# Ambipolar diffusion across a magnetic field

Dear colleague,

Your magnetic field can impede the electrons strongly while slowing the plasma's escape much less. The ambipolar coefficient across the field is the unmagnetised one divided by $1+\mu_e\mu_iB^2$, and the product of the two mobilities, not the square of either, sets the reduction. Here is the derivation, followed by an evaluation for a model nitrogen plasma.

## Premises and conventions

I use SI units. The elementary charge $e$ is positive, and $T_e$ and $T_i$ are temperatures expressed as energies. The plasma fills a slab $-L/2<x<L/2$. The field $\mathbf B=B\hat{\mathbf z}$ is uniform and parallel to the walls. The premises are these.

1. The plasma contains electrons and one species of singly charged positive ion. It is quasineutral, so both densities equal $n(x)$.
2. Nothing varies along $y$ or $z$, the state is steady, and no electric field is applied along $y$ or $z$. The electric field is then $E(x)\hat{\mathbf x}$.
3. Each species is isothermal with an isotropic pressure $nT_s$.
4. Collisions with neutrals at rest exert a mean force $-m_s\nu_s\mathbf u_s$ on each particle of species $s$. The frequencies $\nu_s$ are uniform and independent of $B$. Electron–ion friction is omitted.
5. Inertia, and the momentum associated with newly created particles, are omitted from the force balances.
6. Ionisation creates electrons and ions in pairs. The walls are insulating and draw no net current.

The unmagnetised mobilities and diffusion coefficients are

$$\mu_s=\frac{e}{m_s\nu_s},\qquad D_s=\frac{T_s}{m_s\nu_s}=\frac{\mu_sT_s}{e}. \tag{1}$$

Both mobilities are positive; the sign of the charge is carried separately by $\sigma_i=+1$ and $\sigma_e=-1$.

## Why the two fluxes balance locally

Let $\Gamma_s=nu_{s,x}$ be the flux along the density gradient. If $S(x)$ is the rate of pair creation per volume, continuity gives

$$\frac{d\Gamma_i}{dx}=S=\frac{d\Gamma_e}{dx}. \tag{2}$$

Subtraction shows that $\Gamma_i-\Gamma_e$ does not depend on $x$. It vanishes at an insulating wall, so it vanishes at every $x$:

$$\Gamma_i=\Gamma_e\equiv\Gamma. \tag{3}$$

This equality concerns the $x$ components. The velocities along $y$ remain free to differ, and their difference will turn out to carry the magnetic force.

## One species at a time

Under the premises, the force balance per volume for species $s$ is

$$0=\sigma_s en(\mathbf E+\mathbf u_s\times\mathbf B)-T_s\nabla n-m_s\nu_sn\mathbf u_s. \tag{4}$$

For $\mathbf B=B\hat{\mathbf z}$, the cross product has the components $(\mathbf u_s\times\mathbf B)_x=u_{s,y}B$ and $(\mathbf u_s\times\mathbf B)_y=-u_{s,x}B$. Divide (4) by $m_s\nu_s$ and use (1). With a prime for $d/dx$, the two components are

$$\Gamma_s=\sigma_s\mu_snE-D_sn'+\sigma_s\mu_sB\,nu_{s,y}, \tag{5}$$

$$nu_{s,y}=-\sigma_s\mu_sB\,\Gamma_s. \tag{6}$$

Equation (6) has no pressure or electric term because neither has a component along $y$. Insert it into (5). Since $\sigma_s^2=1$, the magnetic term becomes $-\mu_s^2B^2\Gamma_s$ for either sign of charge. Moving it to the left gives

$$(1+\mu_s^2B^2)\Gamma_s=\sigma_s\mu_snE-D_sn'. \tag{7}$$

Thus

$$\Gamma_s=\sigma_s\mu_{s\perp}nE-D_{s\perp}n', \tag{8}$$

with

$$\mu_{s\perp}=\frac{\mu_s}{1+\mu_s^2B^2},\qquad D_{s\perp}=\frac{D_s}{1+\mu_s^2B^2}. \tag{9}$$

The dimensionless number $\mu_sB=eB/(m_s\nu_s)$ is the ratio of the cyclotron frequency to the collision frequency. Mobility and diffusion coefficient are divided by the same factor, which differs between the species.

## Eliminating the electric field

Equations (3) and (8) require

$$\mu_{i\perp}nE-D_{i\perp}n'=-\mu_{e\perp}nE-D_{e\perp}n'. \tag{10}$$

Collecting the terms in $E$ gives the ambipolar field,

$$E=\frac{D_{i\perp}-D_{e\perp}}{\mu_{i\perp}+\mu_{e\perp}}\,\frac{n'}{n}. \tag{11}$$

Put this into the ion flux:

$$\Gamma=\left[\frac{\mu_{i\perp}(D_{i\perp}-D_{e\perp})}{\mu_{i\perp}+\mu_{e\perp}}-D_{i\perp}\right]n'. \tag{12}$$

Over the common denominator, the terms $\mu_{i\perp}D_{i\perp}$ cancel. What remains is Fick's law,

$$\Gamma=-D_{a\perp}n',\qquad
D_{a\perp}=\frac{\mu_{i\perp}D_{e\perp}+\mu_{e\perp}D_{i\perp}}{\mu_{i\perp}+\mu_{e\perp}}. \tag{13}$$

Now write $A_e=1+\mu_e^2B^2$ and $A_i=1+\mu_i^2B^2$. Substitution of (9) gives

$$D_{a\perp}=\frac{(\mu_iD_e+\mu_eD_i)/(A_iA_e)}{\mu_i/A_i+\mu_e/A_e}
=\frac{\mu_iD_e+\mu_eD_i}{\mu_iA_e+\mu_eA_i}. \tag{14}$$

The remaining denominator factorises:

$$\begin{aligned}
\mu_iA_e+\mu_eA_i
&=\mu_i+\mu_e+\mu_i\mu_e^2B^2+\mu_e\mu_i^2B^2\\
&=(\mu_i+\mu_e)(1+\mu_e\mu_iB^2).
\end{aligned} \tag{15}$$

At $B=0$, (14) defines the unmagnetised ambipolar coefficient

$$D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}
=\frac{\mu_e\mu_i}{\mu_e+\mu_i}\,\frac{T_e+T_i}{e}, \tag{16}$$

where the second form follows from (1). Therefore

$$\boxed{D_{a\perp}=\frac{D_a}{1+\mu_e\mu_iB^2}} \tag{17}$$

No ordering of the mobilities and no expansion in $B$ entered these steps. The formula holds under the stated premises for any positive $\mu_e$, $\mu_i$, $T_e$ and $T_i$.

## The same result as a balance of forces

A second route shows where the product comes from. Add the $x$ components of (4) for ions and electrons. The electric forces cancel because the charge densities are opposite. Since $m_s\nu_s=e/\mu_s$, the sum is

$$(T_e+T_i)n'=enB(u_{i,y}-u_{e,y})-e\left(\frac1{\mu_i}+\frac1{\mu_e}\right)\Gamma. \tag{18}$$

Equation (6) gives $nu_{i,y}=-\mu_iB\Gamma$ and $nu_{e,y}=+\mu_eB\Gamma$. The species drift in opposite directions along $y$, and the current density is

$$j_y=en(u_{i,y}-u_{e,y})=-e(\mu_i+\mu_e)B\,\Gamma. \tag{19}$$

Its magnetic force along $x$ is $j_yB$, which opposes $\Gamma$. Equation (18) becomes

$$-(T_e+T_i)n'=e\left[\frac1{\mu_i}+\frac1{\mu_e}+\mu_eB^2+\mu_iB^2\right]\Gamma. \tag{20}$$

Total pressure drives the plasma outward against four drags. The first two are direct friction of ions and electrons along $x$. The last two are magnetic forces on the electron and ion drifts along $y$. Solving (20) for the flux gives

$$D_{a\perp}=\frac{(T_e+T_i)/e}{1/\mu_i+1/\mu_e+\mu_eB^2+\mu_iB^2}. \tag{21}$$

The bracket in (20) equals $(\mu_e+\mu_i)(1+\mu_e\mu_iB^2)/(\mu_e\mu_i)$, so (21) agrees with (17). The product $\mu_e\mu_iB^2$ is the ratio of the two magnetic drags together to the two direct drags together.

## Three consequences

**The field that halves the diffusion.** Setting the denominator of (17) equal to 2 gives

$$B_{1/2}=\frac1{\sqrt{\mu_e\mu_i}}. \tag{22}$$

This is the geometric mean of $1/\mu_e$ and $1/\mu_i$, the fields at which the cyclotron and collision frequencies are equal for electrons and for ions.

**The role of electron collisions.** Hold $B$, $\mu_i$ and both temperatures fixed. The part of the drag that depends on the electron mobility is $1/\mu_e+\mu_eB^2$, and

$$\frac{\partial}{\partial\mu_e}\left(\frac1{\mu_e}+\mu_eB^2\right)=B^2-\frac1{\mu_e^2}. \tag{23}$$

For $\mu_eB>1$ this is positive. More frequent electron collisions lower $\mu_e$, lower the drag and speed the plasma's escape. For $\mu_eB<1$ they slow it.

**The electric field can change sign.** Write (11) as $E=-V_\perp n'/n$, where $V_\perp$ is a voltage. With (1), (9) and (15),

$$V_\perp=\frac{\mu_eT_e-\mu_iT_i-\mu_e\mu_iB^2(\mu_eT_i-\mu_iT_e)}
{e(\mu_e+\mu_i)(1+\mu_e\mu_iB^2)}. \tag{24}$$

If $\mu_eT_e>\mu_iT_i$ and $\mu_eT_i>\mu_iT_e$, then $V_\perp$ is positive at $B=0$ and passes through zero at

$$B_r=\sqrt{\frac{\mu_eT_e-\mu_iT_i}{\mu_e\mu_i(\mu_eT_i-\mu_iT_e)}}. \tag{25}$$

Below $B_r$ the electric field retards outgoing electrons; above it, the field retards outgoing ions. The coefficient (17) stays positive throughout, so the plasma continues to flow down its density gradient.

## From the coefficient to the loss rate

Let ionisation supply $S=\nu_{iz}n$ with a uniform frequency $\nu_{iz}$, left free so that the particle balance can fix it. Equations (2) and (17) give

$$-D_{a\perp}n''=\nu_{iz}n. \tag{26}$$

Take $n=0$ at $x=\pm L/2$ as the boundary condition. The solution that is positive between the walls is $n=n_0\cos(\pi x/L)$, because the higher modes that vanish at both walls change sign inside. Its second derivative is $-(\pi/L)^2n$, so

$$\nu_{iz}=D_{a\perp}\left(\frac{\pi}{L}\right)^2. \tag{27}$$

At fixed mobilities and temperatures, the magnetic field lowers the required ionisation frequency by the same factor as the diffusion coefficient.

## A model nitrogen plasma

Take nitrogen at 50 mTorr and 200 gauss, between walls 10 cm apart. The ion is $\mathrm{N_2^+}$ with mass 28 amu. The other inputs are assumed parameters of the model:

| Assumed parameter | Value |
|---|---|
| gas temperature $T_g$ | 300 K |
| electron temperature $T_e$ | 3 eV |
| ion temperature $T_i$ | 0.05 eV |
| electron momentum-loss coefficient $K_e$ | 10⁻¹³ m³/s |
| ion momentum-loss coefficient $K_i$ | 10⁻¹⁵ m³/s |

The ideal-gas law gives the neutral density $n_g=p/(k_BT_g)$, which is 1.61 × 10²¹ m⁻³. With $\nu_s=n_gK_s$, the collision frequencies are 1.61 × 10⁸ s⁻¹ for electrons and 1.61 × 10⁶ s⁻¹ for ions. Equation (1) then gives

- $\mu_e$ = 1090 m²/(V s), hence $\mu_eB$ = 21.9;
- $\mu_i$ = 2.14 m²/(V s), hence $\mu_iB$ = 0.0428.

By (9), the field divides the electrons' own diffusion coefficient by 479. The ambipolar coefficient is divided by $1+\mu_e\mu_iB^2$ = 1.94. It falls from $D_a$ = 6.52 m²/s to $D_{a\perp}$ = 3.37 m²/s. The halving field (22) is 207 gauss.

The four drags in (20) explain the difference between the two reductions:

| Drag | Share of the total |
|---|---|
| ion friction along $x$, $1/\mu_i$ | 51.6 % |
| electron friction along $x$, $1/\mu_e$ | 0.101 % |
| magnetic force on the electron drift, $\mu_eB^2$ | 48.3 % |
| magnetic force on the ion drift, $\mu_iB^2$ | 0.0945 % |

The magnetic force on the electrons is added to an ion drag that was already present without the field. The large reduction of $D_e$ therefore does not pass directly into $D_a$.

The ambipolar curve runs between those of the two species, falling later than the electrons' and earlier than the ions'. Each curve shows a diffusion coefficient divided by its value without the field, as $B$ varies at a fixed pressure of 50 mTorr, with the gas temperature and momentum-loss coefficients of the model. At the marked field $B_{1/2}$ the ambipolar coefficient has halved, while the electrons' own coefficient is already divided by 511.

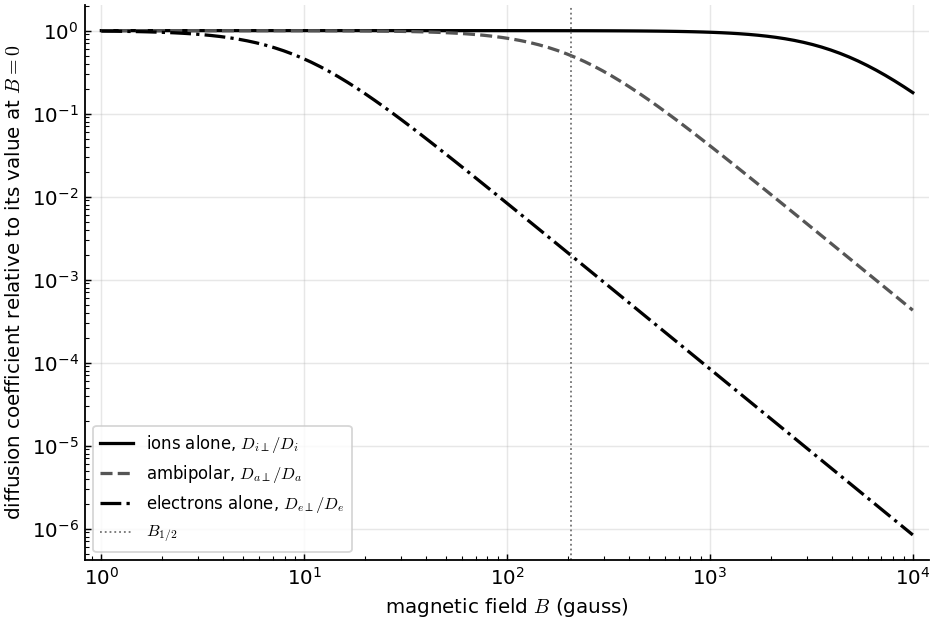

The voltage $V_\perp$ falls from 2.99 V without the magnetic field to 1.53 V with it. At $x=L/4$ the cosine profile has $-n'/n=\pi/L$, so the electric field there is 47.9 V/m. It points toward the wall and retards the outgoing electrons. Its sign would reverse above $B_r$ = 1700 gauss at the same mobilities and temperatures.

Finally, (27) gives the ionisation frequency that sustains this model discharge: 3320 s⁻¹ with the magnetic field, against 6430 s⁻¹ without it.